\section{Interface traps made and healed by atomic hydrogen}

\subsection*{One bond, two states}

A silicon dioxide film on silicon is exposed to a remote hydrogen plasma. Atomic hydrogen that arrives at the Si/SiO$_2$ interface can react there in two ways:
\begin{align}
\mathrm{Si{-}H} + \mathrm{H} &\longrightarrow \mathrm{Si^{\bullet}} + \mathrm{H_2}, \label{eq:open}\\
\mathrm{Si^{\bullet}} + \mathrm{H} &\longrightarrow \mathrm{Si{-}H}. \label{eq:close}
\end{align}
Here $\mathrm{Si^{\bullet}}$ is an interface silicon atom with a dangling bond. The first reaction opens a passivated bond and the second closes it again. In the model each open bond counts as one interface trap, and these two reactions are the sole changes of state.

The fluence $\Phi$ is the number of hydrogen atoms that have arrived at the interface per unit area. It is counted at the interface, not at the outer surface of the oxide. If the arriving flux is $F(t)$, then
\begin{equation}
\Phi(t)=\int_0^t F(t')\,dt' .
\end{equation}

The atoms arrive independently, as a Poisson process that is uniform over an area $A$. An arriving atom makes an opening attempt at a given bond with probability $s_1/A$ and a closing attempt at that bond with probability $s_2/A$. It makes at most one attempt in all. An opening attempt succeeds if the bond is passivated and does nothing if the bond is open already; a closing attempt succeeds if the bond is open and does nothing otherwise. The constants $s_1>0$ and $s_2\ge 0$ are the cross-sections of reactions \eqref{eq:open} and \eqref{eq:close}, and their sum is written $s=s_1+s_2$. With $N_0$ bonds per unit area, the probability that an atom makes some attempt is $N_0 s$, so the premises require $N_0 s\le 1$.

The smallest model is a single bond. Let $p_{\mathrm P}$ be the probability that it is passivated and $p_{\mathrm D}$ the probability that it is open. During an increase $d\Phi$ of the fluence, a passivated bond opens with probability $s_1\,d\Phi$ and an open bond closes with probability $s_2\,d\Phi$. Hence
\begin{equation}
\frac{d}{d\Phi}\begin{pmatrix}p_{\mathrm P}\\ p_{\mathrm D}\end{pmatrix}
=K\begin{pmatrix}p_{\mathrm P}\\ p_{\mathrm D}\end{pmatrix},\qquad
K=\begin{pmatrix}-s_1 & s_2\\ s_1 & -s_2\end{pmatrix}.
\label{eq:master}
\end{equation}
Each column of $K$ sums to zero, which keeps $p_{\mathrm P}+p_{\mathrm D}=1$.

\subsection*{Solution in closed form}

Multiplying the matrix by itself gives
\begin{equation}
K^2=-sK, \qquad\text{so}\qquad K^n=(-s)^{n-1}K \quad (n\ge 1).
\end{equation}
The exponential series therefore collapses to two terms:
\begin{equation}
e^{K\Phi}=\mathbf 1+K\sum_{n=1}^{\infty}\frac{(-s)^{n-1}\Phi^n}{n!}
=\mathbf 1+\frac{1-e^{-s\Phi}}{s}\,K .
\label{eq:propagator}
\end{equation}
An initially passivated bond starts from $(p_{\mathrm P},p_{\mathrm D})=(1,0)$. The lower left element of \eqref{eq:propagator} is then the probability of finding it open:
\begin{equation}
p_{\mathrm D}(\Phi)=\frac{s_1}{s_1+s_2}\left[1-e^{-(s_1+s_2)\Phi}\right].
\label{eq:pd}
\end{equation}

The same result follows from a count of attempts. Attempts of either kind at one bond form a Poisson process with mean number $s\Phi$, and each is an opening attempt with probability $s_1/s$. After any attempt the state of the bond is set by the kind of that attempt, whatever the state was before. The last attempt thus decides. The bond is open if there was at least one attempt and the last one was an opening attempt:
\begin{equation}
p_{\mathrm D}=\frac{s_1}{s}\sum_{n=1}^{\infty}e^{-s\Phi}\frac{(s\Phi)^n}{n!}
=\frac{s_1}{s}\left(1-e^{-s\Phi}\right).
\end{equation}
This explains the two factors in \eqref{eq:pd}. The bracket is the probability that the bond has been addressed at all, and the prefactor is the share of opening attempts. It also explains why repassivation shortens the approach to the plateau: closing attempts, too, erase the memory of the initial state.

\subsection*{From one bond to an interface}

Each atom is assigned to at most one bond and one kind of attempt, with probabilities that do not depend on the states of the bonds. By the thinning theorem for Poisson processes, the attempts at different bonds are then independent. Two bonds therefore have the probabilities
\begin{equation}
P_0=(1-p_{\mathrm D})^2,\qquad P_1=2p_{\mathrm D}(1-p_{\mathrm D}),\qquad P_2=p_{\mathrm D}^2
\end{equation}
for zero, one and two traps. The mean number is $P_1+2P_2=2p_{\mathrm D}$. For $M=N_0A$ bonds the number of traps $m$ is binomially distributed, with
\begin{equation}
\langle m\rangle=Mp_{\mathrm D},\qquad
\operatorname{var}(m)=Mp_{\mathrm D}(1-p_{\mathrm D}).
\label{eq:binomial}
\end{equation}
The mean trap density $N_{\mathrm{it}}=\langle m\rangle/A$ of an initially passivated interface is
\begin{equation}
\boxed{\,N_{\mathrm{it}}(\Phi)=N_0\,\frac{s_1}{s_1+s_2}\left[1-e^{-(s_1+s_2)\Phi}\right]\,}
\label{eq:nit}
\end{equation}

The general statement for a whole interface is the balance of opened and closed bonds,
\begin{equation}
\frac{dN_{\mathrm{it}}}{d\Phi}=s_1\,(N_0-N_{\mathrm{it}})-s_2N_{\mathrm{it}},\qquad N_{\mathrm{it}}(0)=0 .
\label{eq:balance}
\end{equation}
Dividing \eqref{eq:balance} by $N_0$ gives the second row of \eqref{eq:master}. The one-bond model thus reproduces the density law at every fluence, with no limit of many bonds. The number of bonds enters the spread in \eqref{eq:binomial}, not the mean per bond.

\subsection*{Linear start and plateau}

For $x\ge 0$ one has $1-e^{-x}=\int_0^x e^{-u}\,du$, and the integrand lies between $1-u$ and $1$. With $x=s\Phi$ this gives
\begin{equation}
N_0s_1\Phi\left(1-\tfrac12 s\Phi\right)\le N_{\mathrm{it}}\le N_0s_1\Phi .
\label{eq:bounds}
\end{equation}
The build-up starts linearly with slope $N_0s_1$. Repassivation is absent from this slope because there are no open bonds to close at the start. The error of the linear law, relative to the linear value, is at most $s\Phi/2$.

For $\Phi\to\infty$ the density tends to
\begin{equation}
N_\infty=N_0\,\frac{s_1}{s_1+s_2},
\end{equation}
which lies below $N_0$ whenever $s_2>0$. Nine tenths of this plateau are reached at $\Phi_{9/10}=(\ln 10)/s$.

For $s_2>0$ the plateau is a steady state in which both reactions continue. An arriving atom reacts with probability $N_0(s_1p_{\mathrm P}+s_2p_{\mathrm D})$, which tends to $2N_0s_1s_2/s$. Half of these reactions open a bond and half close one, so each pair turns two hydrogen atoms into one H$_2$ molecule and leaves the bond as it was.

\subsection*{Numbers}

The model interface has an assumed bond density $N_0=$ 4 × 10¹² cm$^{-2}$ and assumed cross-sections $s_1=$ 2 × 10⁻¹⁵ cm$^2$ and $s_2=$ 6 × 10⁻¹⁵ cm$^2$. All results below belong to this model. The attempt probability per atom is $N_0s=$ 0.0320, which satisfies the condition $N_0s\le 1$. The plateau fraction is $s_1/s=$ 0.250, so that $N_\infty=$ 1.00 × 10¹² cm$^{-2}$, and nine tenths of it are reached at $\Phi_{9/10}=$ 2.88 × 10¹⁴ cm$^{-2}$. On the plateau an arriving atom reacts with probability 0.0120.

Four prescribed fluences give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\Phi$ (cm$^{-2}$) & $s\Phi$ & $p_{\mathrm D}$ & $N_{\mathrm{it}}$ (cm$^{-2}$) & $N_0s_1\Phi$ (cm$^{-2}$)\\
\hline
10¹³ & 0.0800 & 0.0192 & 7.69 × 10¹⁰ & 8.00 × 10¹⁰\\
5 × 10¹³ & 0.400 & 0.0824 & 3.30 × 10¹¹ & 4.00 × 10¹¹\\
10¹⁴ & 0.800 & 0.138 & 5.51 × 10¹¹ & 8.00 × 10¹¹\\
5 × 10¹⁴ & 4 & 0.245 & 9.82 × 10¹¹ & 4.00 × 10¹²\\
\hline
\end{tabular}
\end{center}

In the first row the linear law exceeds $N_{\mathrm{it}}$ by less than the bound $s\Phi/2=$ 0.0400 allows, taken relative to the linear value. In the last row $\Phi=1/s_1$, and the linear law would open every bond. The full law gives the fraction 0.245 instead.

The mean trap density $N_{\mathrm{it}}$ of an initially passivated interface is plotted against the fluence $\Phi$ on logarithmic axes, together with the linear law, for fixed $N_0=$ 4 × 10¹² cm$^{-2}$, $s_1=$ 2 × 10⁻¹⁵ cm$^2$ and $s_2=$ 6 × 10⁻¹⁵ cm$^2$. The full law follows the linear one at low fluence, then bends away below it and levels off at the plateau $N_\infty$, of which it has reached nine tenths at the marked fluence $\Phi_{9/10}$.

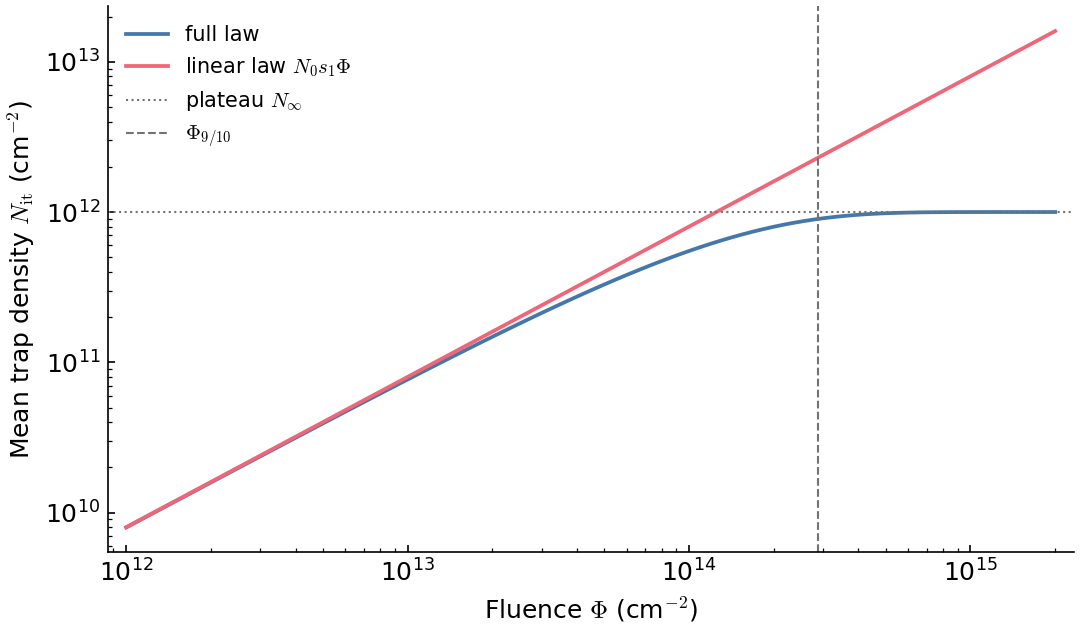

A square patch of side 50 nm contains $M=$ 100 bonds. On the plateau it carries a mean of 25.0 traps with a standard deviation of 4.33, by \eqref{eq:binomial}. Patches with the same history thus differ in their trap number although every bond obeys the same law.

\subsection*{Interrupted exposure}

Since $K$ is constant, two exposures in succession multiply as
\begin{equation}
e^{K\Phi_b}e^{K\Phi_a}=e^{K(\Phi_a+\Phi_b)} .
\end{equation}
The trap density depends on the flux history through the total fluence alone. A pause in the arrival of hydrogen at the interface changes nothing, because the model contains no reaction without arriving hydrogen. The premise behind this is that $s_1$ and $s_2$ keep their values throughout, which includes a fixed temperature if they depend on temperature.

\subsection*{What a build-up curve determines}

Equation \eqref{eq:nit} contains three parameters but depends on two combinations, the initial slope $N_0s_1$ and the sum $s$. A single curve from a passivated interface therefore cannot separate $N_0$, $s_1$ and $s_2$. In the model above, the replacement
\begin{equation}
N_0\to \tfrac12N_0,\qquad s_1\to 2s_1,\qquad s_2\to s_2-s_1
\end{equation}
leaves $N_{\mathrm{it}}(\Phi)$ unchanged at every fluence, while the plateau fraction rises from 0.250 to 0.500.

A second run that starts with all bonds open removes the ambiguity. The lower right element of \eqref{eq:propagator} gives its trap density,
\begin{equation}
N_{\mathrm{it}}^{\mathrm{open}}(\Phi)=N_0\left[\frac{s_1}{s}+\frac{s_2}{s}\,e^{-s\Phi}\right].
\end{equation}
For $s_2>0$ the two runs approach the same plateau from opposite sides. Their difference is
\begin{equation}
N_{\mathrm{it}}^{\mathrm{open}}(\Phi)-N_{\mathrm{it}}(\Phi)=N_0\,e^{-s\Phi}.
\end{equation}
Plotted logarithmically against $\Phi$, this difference is a straight line whose slope yields $s$ and whose intercept yields $N_0$. The initial slope of the passivated run then gives $s_1$, and $s_2=s-s_1$ completes the set.